## Stein's variance formula for Latin hypercube sampling

### Setting and statement

A simulator returns the threshold voltage of a transistor as a deterministic function of $d$ inputs, such as oxide thickness, doping and gate length. Its mean over the process variation is to be estimated from $n\ge 2$ runs. The inputs are taken to be independent random variables. Writing each as its quantile function evaluated at a uniform variable turns the response into a function $f(u)$ on the unit cube $[0,1]^d$ with uniform measure.

We keep $d$ fixed, take $f$ real and square-integrable, and write $\langle f,g\rangle=\int fg\,du$ and $\|f\|^2=\langle f,f\rangle$. The mean is $\mu=\int f\,du$ and the total variance is $\sigma^2=\|f-\mu\|^2$. The **main effect** of input $j$ and its variance are

$$f_j(u_j)=\int f\prod_{k\ne j}du_k-\mu,\qquad \sigma_j^2=\|f_j\|^2 .$$

The main effects have zero mean and depend on different variables, so they are mutually orthogonal. Since $\langle f-\mu,f_j\rangle=\sigma_j^2$, the non-additive part $f-\mu-\sum_jf_j$ is orthogonal to each of them and has variance

$$\sigma_R^2=\sigma^2-\sum_{j=1}^d\sigma_j^2 .$$

Divide the unit interval into bins $I_m=[(m-1)/n,\,m/n)$, $m=1,\dots,n$. A **Latin hypercube sample** is the $n\times d$ array

$$U_{ij}=\frac{\pi_j(i)-1+\xi_{ij}}{n},$$

where the $\pi_j$ are uniformly random permutations of $1,\dots,n$, the offsets $\xi_{ij}$ are uniform on $[0,1)$, and all permutations and offsets are independent. Each column has one entry in every bin. Each row $U_i$ specifies one run and is uniform on the cube, so the design mean $\bar f=n^{-1}\sum_i f(U_i)$ is unbiased. Independent rows would give it the variance $\sigma^2/n$. Stein's formula states that the Latin hypercube gives

$$\operatorname{Var}\bar f=\frac1n\Big(\sigma^2-\sum_{j=1}^d\sigma_j^2\Big)+o\!\left(\frac1n\right),\qquad n\to\infty. \tag{1}$$

### Reduction to a statement at finite n

Let $P$ replace a function of one variable by its average over each bin. It is the orthogonal projection onto functions that are constant on the bins. Each main-effect variance splits into a between-bin and a within-bin part:

$$\sigma_j^2=\tau_j^2+\eta_j,\qquad \tau_j^2=\|Pf_j\|^2,\qquad \eta_j=\|f_j-Pf_j\|^2 .$$

Continuous functions are dense in $L^2[0,1]$, so for any $\epsilon>0$ there is a continuous $g$ with $\|f_j-g\|<\epsilon$. Because $1-P$ is also a projection, $\|f_j-Pf_j\|\le\epsilon+\|g-Pg\|$, and the last term tends to zero with increasing $n$ by uniform continuity. Hence $\eta_j\to0$.

It therefore suffices to prove

$$n\operatorname{Var}\bar f=\sigma_R^2+\sum_j\eta_j+\rho_n,\qquad -\frac{\sigma_R^2}{(n-1)^2}\le\rho_n\le\frac{\sigma_R^2}{n-1}. \tag{2}$$

Each of the following derivations establishes (2) without using the other.

### First derivation: the joint law of two rows

The rows are exchangeable, so the $n(n-1)$ covariances between distinct runs are equal, and

$$n\operatorname{Var}\bar f=\sigma^2+(n-1)\operatorname{Cov}\big(f(U_1),f(U_2)\big). \tag{3}$$

In one column, two entries occupy an ordered pair of distinct bins. The $n(n-1)$ pairs are equally likely, and each covers an area $1/n^2$ on which the entries are uniform. Their joint density is

$$p(u,u')=\frac{n}{n-1}\,\big[1-\chi(u,u')\big],$$

where $\chi=1$ if $u$ and $u'$ share a bin and $\chi=0$ otherwise.

Regard $p$ as the kernel of an integral operator $K$. Let $M$ be the operator with kernel $1$, which replaces a function by its mean. The projection $P$ has kernel $n\chi$, so

$$K=\frac{n}{n-1}\Big(M-\frac Pn\Big)=M-\frac{P-M}{n-1}. \tag{4}$$

Since $PM=MP=M$, the operators $M$, $P-M$ and $1-P$ are mutually orthogonal projections that sum to the identity. Equation (4) is thus the spectral decomposition of $K$. Its eigenvalue is $1$ on constants, $-1/(n-1)$ on step functions of zero mean, and $0$ on functions whose bin averages vanish.

The columns are independent, so the joint density of two rows is the product of $d$ such kernels. Let a subscript $j$ mark the variable on which an operator acts; operators with different subscripts commute. Expanding the product over the subsets $S$ of $\{1,\dots,d\}$ gives

$$\mathbb E\big[f(U_1)f(U_2)\big]=\langle f,K_1\cdots K_df\rangle=\sum_S\Big(\frac{-1}{n-1}\Big)^{|S|}\tau_S^2, \tag{5}$$

$$\tau_S^2=\Big\|\prod_{j\in S}(P_j-M_j)\prod_{j\notin S}M_j\,f\Big\|^2 .$$

Here we used $\langle f,\Pi f\rangle=\|\Pi f\|^2$ for an orthogonal projection $\Pi$. The empty set contributes $\mu^2$, which cancels in the covariance. The set $\{j\}$ has $\tau_{\{j\}}^2=\tau_j^2$. Inserting (5) into (3), we obtain

$$n\operatorname{Var}\bar f=\sigma^2-\sum_j\tau_j^2+\rho_n,\qquad \rho_n=\sum_{|S|\ge2}\frac{(-1)^{|S|}\,\tau_S^2}{(n-1)^{|S|-1}}. \tag{6}$$

For a main effect, the factor $n-1$ that counts the other runs cancels the denominator of the eigenvalue. An interaction carries at least two such denominators, and at least one survives.

To bound $\rho_n$, expand the identity as $\prod_j[(1-M_j)+M_j]$. This gives the functional analysis-of-variance decomposition

$$f=\sum_Sf_S,\qquad f_S=\prod_{j\in S}(1-M_j)\prod_{j\notin S}M_j\,f .$$

Its components are orthogonal because $M_j(1-M_j)=0$. They include $f_\emptyset=\mu$ and $f_{\{j\}}=f_j$, so $\sum_{|S|\ge2}\|f_S\|^2=\sigma_R^2$. From $P_j-M_j=P_j(1-M_j)$ it follows that $\tau_S^2$ is the squared norm of a projection of $f_S$, and hence $\tau_S^2\le\|f_S\|^2$.

In $\rho_n$, sets of even size have positive coefficients no larger than $1/(n-1)$. Sets of odd size have at least three members, and their coefficients are negative and no larger in magnitude than $1/(n-1)^2$. These facts give the bounds in (2). Finally $\sigma^2-\sum_j\tau_j^2=\sigma_R^2+\sum_j\eta_j$, which completes the proof of (2) and therefore of (1).

### Second derivation: revealing one column at a time

**Martingale increments.** Let $F_k(u_1,\dots,u_k)$ be the integral of $f$ over its last $d-k$ variables, with $F_0=\mu$ and $F_d=f$, and put $h_k=F_k-F_{k-1}$. Write $w=(u_1,\dots,u_{k-1})$. Then

$$\int h_k(w,u_k)\,du_k=0,\qquad \int h_k(w,u_k)\,dw=f_k(u_k).$$

The first relation makes the $h_k$ mutually orthogonal, so $\sum_k\|h_k\|^2=\sigma^2$. The second gives $\|h_k-f_k\|^2=\|h_k\|^2-\sigma_k^2$.

Later columns are independent of earlier ones and have uniform entries. The conditional expectation of $\bar f$ given the first $k$ columns is therefore the design mean of $F_k$. These expectations form a martingale with increments

$$D_k=\frac1n\sum_ih_k(W_i,U_{ik}),\qquad W_i=(U_{i1},\dots,U_{i,k-1}).$$

Martingale increments are uncorrelated, so $\operatorname{Var}\bar f=\sum_k\mathbb E D_k^2$.

**Averaging over the offsets.** For fixed $k$ define

$$a_m(w)=n\int_{I_m}h_k(w,u)\,du,\qquad A_k=\frac1n\sum_m\int a_m(w)^2\,dw\le\|h_k\|^2,$$

where the inequality is that of Cauchy and Schwarz. Given the earlier columns and $\pi_k$, the $n$ terms of $nD_k$ are independent, with means $a_{\pi_k(i)}(W_i)$. Since $W_i$ and $\pi_k(i)$ are independent and uniform, the conditional variance of each term has expectation $\|h_k\|^2-A_k$. Thus

$$\mathbb E(nD_k)^2=n\big(\|h_k\|^2-A_k\big)+\mathbb ET^2,\qquad T=\sum_ia_{i,\pi_k(i)}, \tag{7}$$

with $a_{im}=a_m(W_i)$.

**Averaging over the permutation.** Given the earlier columns, $a_{im}$ is a fixed square array whose rows sum to zero, and $T$ is the total of a random assignment of rows to bins. Separating the squares from the cross terms,

$$\mathbb E_\pi T^2=\frac1n\sum_{i,m}a_{im}^2+\frac1{n(n-1)}\sum_{i\ne i'}\sum_{m\ne m'}a_{im}a_{i'm'} .$$

The sum of $a_{i'm'}$ over $m'\ne m$ is $-a_{i'm}$. With the column means $c_m=n^{-1}\sum_ia_{im}$, the double sum becomes $\sum_{i,m}a_{im}^2-n^2\sum_mc_m^2$, and

$$\mathbb E_\pi T^2=\frac1{n-1}\sum_{i,m}a_{im}^2-\frac n{n-1}\sum_mc_m^2 .$$

Now average over the earlier columns and put $C_k=n^{-1}\sum_m\mathbb Ec_m^2$. The result is $\mathbb ET^2=n^2(A_k-C_k)/(n-1)$, and (7) becomes

$$n\,\mathbb ED_k^2=\|h_k\|^2-C_k+\frac{A_k-C_k}{n-1}. \tag{8}$$

**A preliminary bound.** Because $C_k\ge0$ and $A_k\le\|h_k\|^2$, the right side of (8) is at most $n\|h_k\|^2/(n-1)$. Summing over $k$ gives

$$\operatorname{Var}\bar f\le\frac{\sigma^2}{n-1} \tag{9}$$

for every square-integrable function in any dimension.

**Applying the bound to the column means.** Each $c_m$ is itself a Latin hypercube mean, that of $a_m$ in $k-1$ dimensions; for $k=1$ it is a constant. Its expectation is $\int a_m\,dw$, which is the average of $f_k$ over $I_m$. The mean square of these bin averages is $\tau_k^2$, so

$$C_k=\tau_k^2+\delta_k,\qquad \delta_k=\frac1n\sum_m\operatorname{Var}c_m .$$

The variances of the functions $a_m$, averaged over $m$, equal $B_k=A_k-\tau_k^2$. Applying (9) to each $a_m$ yields $0\le\delta_k\le B_k/(n-1)$. Equation (8) now reads

$$n\,\mathbb ED_k^2=\|h_k\|^2-\tau_k^2+\frac{B_k-n\delta_k}{n-1}, \tag{10}$$

and its last term lies between $-B_k/(n-1)^2$ and $B_k/(n-1)$.

The quantity $B_k$ is the squared norm of $h_k-f_k$ after bin averaging in $u_k$. Hence $B_k\le\|h_k\|^2-\sigma_k^2$ and $\sum_kB_k\le\sigma_R^2$. Summing (10) over $k$ gives (2), and with it (1).

### What each route assumes

**Both routes** use independent inputs, which make the main effects orthogonal, and a square-integrable response, which makes the variances finite and gives $\eta_j\to0$. Both hold $f$ and $d$ fixed as $n$ grows. Neither assumes that $f$ is continuous.

An added smoothness premise sets a rate. Suppose that $f_j$ has Lipschitz constant $\Lambda_j$. The variance within a bin is half the mean squared difference between the values at two independent points of that bin, so $\eta_j\le\Lambda_j^2/(12n^2)$. If all main effects are Lipschitz, (2) sharpens the remainder in (1) to $O(n^{-2})$.

**The first route** uses the design through the joint law of two rows. It holds for any design in which every pair of distinct rows has the density $\prod_jp(u_j,u_j')$. It requires the decomposition of $f$ into $2^d$ components, and it returns $\rho_n$ as an explicit signed sum over interactions.

**The second route** conditions on whole columns, so it uses their mutual independence, a premise about all rows at once. Within a column it uses independent offsets and the uniform law of two values of the permutation. It requires $d$ increments, taken in any order of the inputs, and bounds $\rho_n$ without separating the interactions.

Stratifying each column is not sufficient for either route. Take $d=2$, $\pi_1=\pi_2$ and $f=(u_1-\tfrac12)(u_2-\tfrac12)$. Each column still fills every bin, but

$$\mathbb E\bar f=\frac1n\sum_m\Big(\frac{m-1/2}{n}-\frac12\Big)^2=\frac{1-n^{-2}}{12},$$

whereas $\mu=0$.

### Threshold voltage of a model transistor

Let the simulator evaluate the assumed model

$$V_T=V_0+\frac{t_{\rm ox}}{\varepsilon_{\rm ox}\varepsilon_0}\sqrt{2q\varepsilon_s\varepsilon_0N\psi}\,\Big(1-\frac{\ell}{L}\Big),$$

where $q$ is the elementary charge, $\varepsilon_0$ the vacuum permittivity and $V_0$ a constant that drops out of every variance. The assumed parameters are the relative permittivities $\varepsilon_{\rm ox}$ = 4 and $\varepsilon_s$ = 12, a fixed band bending $\psi$ = 1 V and a charge-sharing length $\ell$ = 10 nm. The inputs are independent and uniform on assumed windows: oxide thickness $t_{\rm ox}$ from 1.6 to 2.4 nm, doping $N$ from 10¹⁸ to 3 × 10¹⁸ cm$^{-3}$, and gate length $L$ from 30 to 60 nm.

The response has the form $V_0+Qg_1(u_1)g_2(u_2)g_3(u_3)$, where $g_1\propto t_{\rm ox}$, $g_2\propto\sqrt N$ and $g_3\propto1-\ell/L$ are scaled to unit mean and $Q$ = 354 mV. Put $s_j=\|g_j-1\|^2$ and $b_j=\|Pg_j-1\|^2$. Then

$$\sigma^2=Q^2\Big[\prod_j(1+s_j)-1\Big],\qquad \sigma_j^2=Q^2s_j,\qquad \tau_S^2=Q^2\prod_{j\in S}b_j$$

for nonempty $S$, and (3) and (5) give

$$n\operatorname{Var}\bar f=\sigma^2+(n-1)\,Q^2\Big[\prod_j\Big(1-\frac{b_j}{n-1}\Big)-1\Big]. \tag{11}$$

The model has $\sigma$ = 70.6 mV. The main effects of thickness, doping and length have standard deviations of 40.9, 52.9 and 21.5 mV. They leave $\sigma_R^2$ = 53.9 mV², which is 1.08% of the total variance. The table lists the two corrections in (2), followed by the standard deviation of the mean from (11), from the leading term of (1), and for independent runs.

| $n$ | $\sum_j\eta_j$ (mV²) | $\rho_n$ (mV²) | From (11) (mV) | $\sigma_R/\sqrt n$ (mV) | $\sigma/\sqrt n$ (mV) |
|---|---|---|---|---|---|
| 5 | 207 | 12.3 | 7.39 | 3.28 | 31.6 |
| 10 | 51.8 | 5.84 | 3.34 | 2.32 | 22.3 |
| 30 | 5.76 | 1.85 | 1.43 | 1.34 | 12.9 |
| 100 | 0.519 | 0.543 | 0.741 | 0.734 | 7.06 |

At $n$ = 5 the within-bin variance of the main effects exceeds $\sigma_R^2$, so the leading term of (1) accounts for less than half of the variance of the mean. At $n$ = 100 the variance lies 2.0% above the leading term and is smaller than that of independent runs by a factor of 90.8. By (1), this factor tends to $\sigma^2/\sigma_R^2$ = 92.6 as $n\to\infty$.

How many runs are needed before the leading term of (1) describes the error of the mean threshold voltage? The plot shows, for the same input windows and on logarithmic axes, the four exact standard deviations from (11) between the parallel lines $\sigma/\sqrt n$ and $\sigma_R/\sqrt n$, which are a factor of 9.62 apart. The exact value is 2.25 times the leading term at $n$ = 5, but it approaches the lower line as the corrections in (2) decay and lies only 6.8% above it at $n$ = 30.

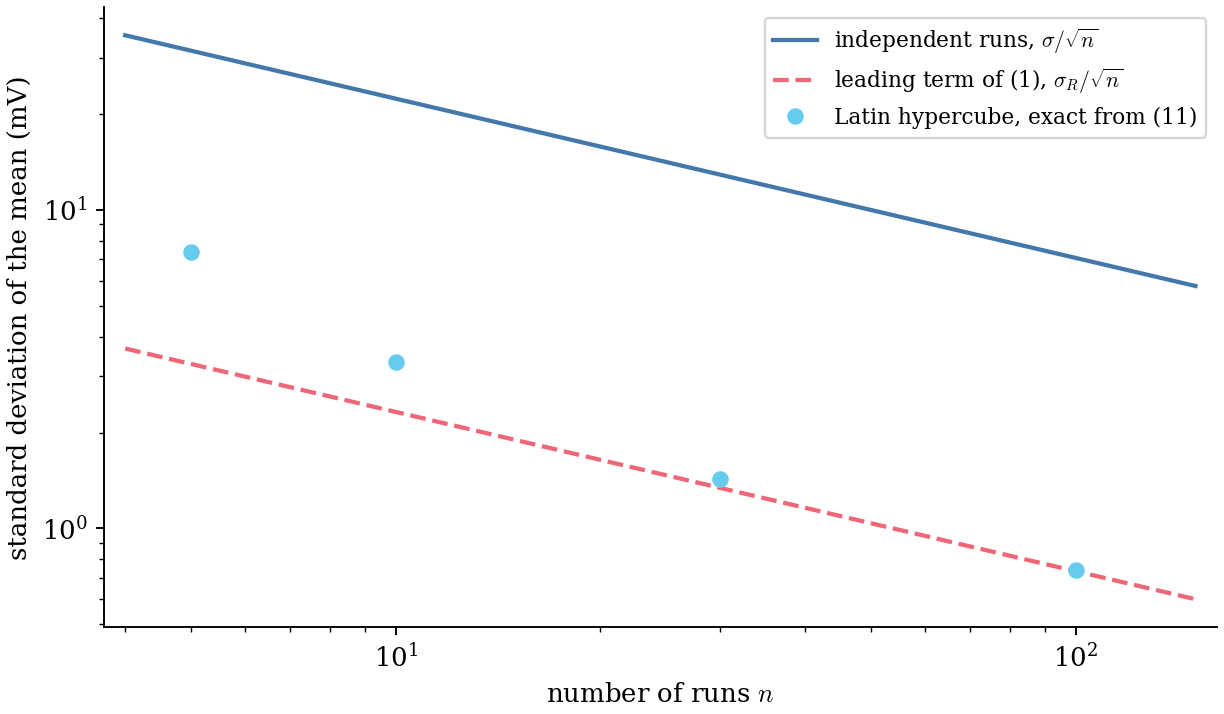

